# Spin-orbit torque on an in-plane magnet with its easy axis along the current: solution key

**Question.** A model ferromagnetic layer lies on a heavy-metal line. The current and the easy axis point along $x$, the spin polarisation along $+y$ and the film normal along $z$. No external field and no field-like torque act. Find the damping-like field $H$ at which the current-tilted state loses stability to the state $\mathbf m=+\hat y$, and compare it with the largest $H$ that static torque balance permits.

**Data.** $\mu_0M_{\rm eff}=$ 100 mT (given); $\mu_0H_k=$ 10 mT (assumed).

## 1. Smallest model (3 marks)

The layer is one unit vector $\mathbf m$, with two degrees of freedom. Its energy density is

$$E=\mu_0M_s\left(-\tfrac12H_km_x^2+\tfrac12M_{\rm eff}m_z^2\right),\qquad 0<H_k<M_{\rm eff}.$$

With $\gamma>0$, Gilbert damping $\alpha$ and $H>0$, the equation of motion is

$$\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad
\mathbf B=(H_km_x,\,0,\,-M_{\rm eff}m_z)+H\,\mathbf m\times\hat y .$$

Here $\mathbf B$ is measured as a magnetic field strength, like $H$. The last term gives the torque $-\gamma\mu_0H\,\mathbf m\times(\mathbf m\times\hat y)$, which pulls $\mathbf m$ towards $+\hat y$.

Write $u=m_y$ and $(m_x,m_z)=\sqrt{1-u^2}\,(\cos\theta,\sin\theta)$. Let a prime on $\theta$ or $u$ denote the derivative with respect to $\tau=\gamma\mu_0t/(1+\alpha^2)$. Solving for $\dot{\mathbf m}$ and projecting gives, for $|u|<1$,

$$\theta'=u\,g+\alpha f,\qquad u'=(1-u^2)(f-\alpha u\,g),$$

$$f=H-(H_k+M_{\rm eff})\sin\theta\cos\theta,\qquad g=H_k\cos^2\theta-M_{\rm eff}\sin^2\theta .$$

## 2. Static torque balance (2 marks)

Setting $\theta'=u'=0$ gives $f=0$ and $ug=0$. The tilted state that grows out of $+\hat x$ therefore has $u=0$ and

$$\sin2\theta_0=\frac{2H}{H_k+M_{\rm eff}},\qquad 0<\theta_0<45^\circ .$$

Since $\sin2\theta_0\le1$, the static limit is

$$H_{\rm s}=\frac{H_k+M_{\rm eff}}{2}.$$

## 3. Stability of the tilted state (3 marks)

Let $a=(H_k+M_{\rm eff})\cos2\theta_0$ and $g_0=g(\theta_0)$. For small deviations,

$$\begin{pmatrix}\delta\theta'\\ \delta u'\end{pmatrix}=
\begin{pmatrix}-\alpha a&g_0\\-a&-\alpha g_0\end{pmatrix}
\begin{pmatrix}\delta\theta\\ \delta u\end{pmatrix}.$$

The trace is $-\alpha(a+g_0)$ and the determinant is $(1+\alpha^2)\,a\,g_0$. On this branch $a>0$, so for $\alpha>0$ the state is asymptotically stable when $g_0>0$ and a saddle when $g_0<0$. The change occurs at

$$\tan\theta_{\rm c}=\sqrt{H_k/M_{\rm eff}} .$$

Because $H_k<M_{\rm eff}$, this angle lies below $45^\circ$. Inserting it in $f=0$ gives

$$\boxed{H_{\rm c}=\sqrt{H_kM_{\rm eff}}}$$

The damping cancels from this condition, so the limit $\alpha\to0^+$ has the same threshold. Both $f$ and $g$ are unchanged by $\theta\to\theta+180^\circ$; the tilted state that grows out of $-\hat x$ thus loses stability at the same $H_{\rm c}$.

## 4. Stability of the state along the spin polarisation (2 marks)

The angle $\theta$ is undefined at $\mathbf m=+\hat y$, so use small $m_x,m_z$:

$$\begin{pmatrix}m_x'\\ m_z'\end{pmatrix}=
\begin{pmatrix}-H+\alpha H_k&M_{\rm eff}-\alpha H\\H_k+\alpha H&-H-\alpha M_{\rm eff}\end{pmatrix}
\begin{pmatrix}m_x\\ m_z\end{pmatrix}.$$

The trace $-2H-\alpha(M_{\rm eff}-H_k)$ is negative. The determinant is $(1+\alpha^2)(H^2-H_kM_{\rm eff})$. Hence $+\hat y$ is unstable for $H<H_{\rm c}$ and stable for $H>H_{\rm c}$: the two states exchange stability at one field.

## 5. Numbers and comparison (2 marks)

For the model layer,

- $\mu_0H_{\rm c}=$ 31.6 mT, at a tilt of 17.5°;
- $\mu_0H_{\rm s}=$ 55 mT;
- $H_{\rm c}/H_{\rm s}=$ 0.575.

Two chosen drives, one on each side of $H_{\rm c}$ and both below $H_{\rm s}$, give:

| $\mu_0H$ (mT) | $\theta_0$ (degrees) | $\mu_0g_0$ (mT) | tilted state, $\alpha>0$ | state $+\hat y$ |
|---|---|---|---|---|
| 20 | 10.7 | 6.23 | stable | unstable |
| 40 | 23.3 | −7.25 | saddle | stable |

At the second drive torque balance still has a solution, but a small deviation from it grows. For $\alpha\to0$ the growth rate is $\gamma\mu_0\sqrt{-a g_0}$. With $\gamma=e/m_e$, which corresponds to a $g$-factor of 2, the growth time is 0.243 ns.

The general ordering follows from

$$H_{\rm s}-H_{\rm c}=\tfrac12\left(\sqrt{M_{\rm eff}}-\sqrt{H_k}\right)^2>0 .$$

Thus, for every $0<H_k<M_{\rm eff}$, the tilted state becomes unstable before static torque balance is lost.

The anisotropy field $\mu_0H_k$ is varied in the plot of $\mu_0H_{\rm c}$ and $\mu_0H_{\rm s}$, with $\mu_0M_{\rm eff}$ fixed at 100 mT. Between the two curves torque balance still has a solution, but the tilted state is unstable. This window narrows as $H_k$ grows and closes as $H_k$ approaches $M_{\rm eff}$.

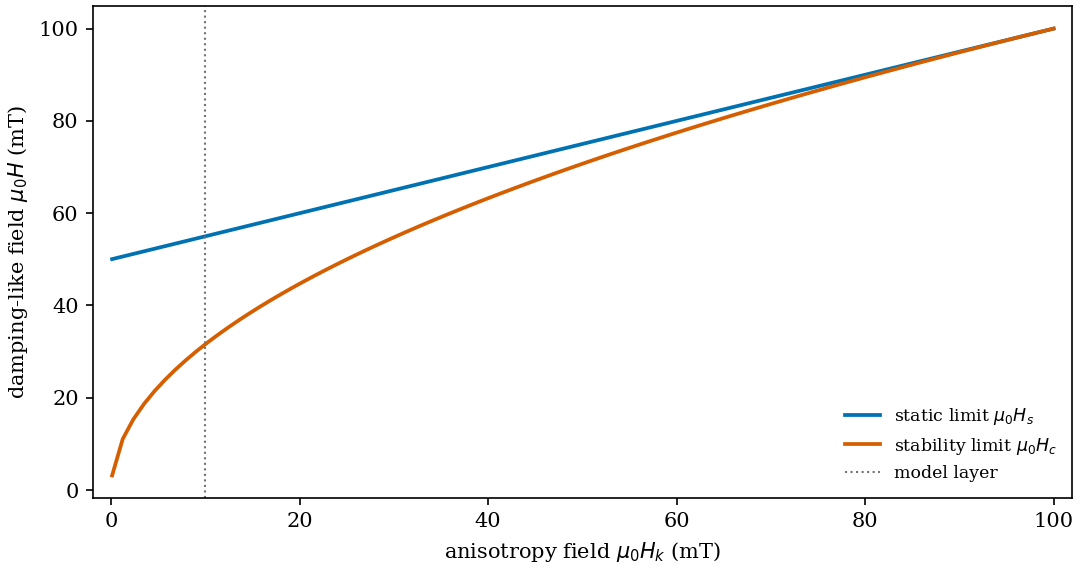

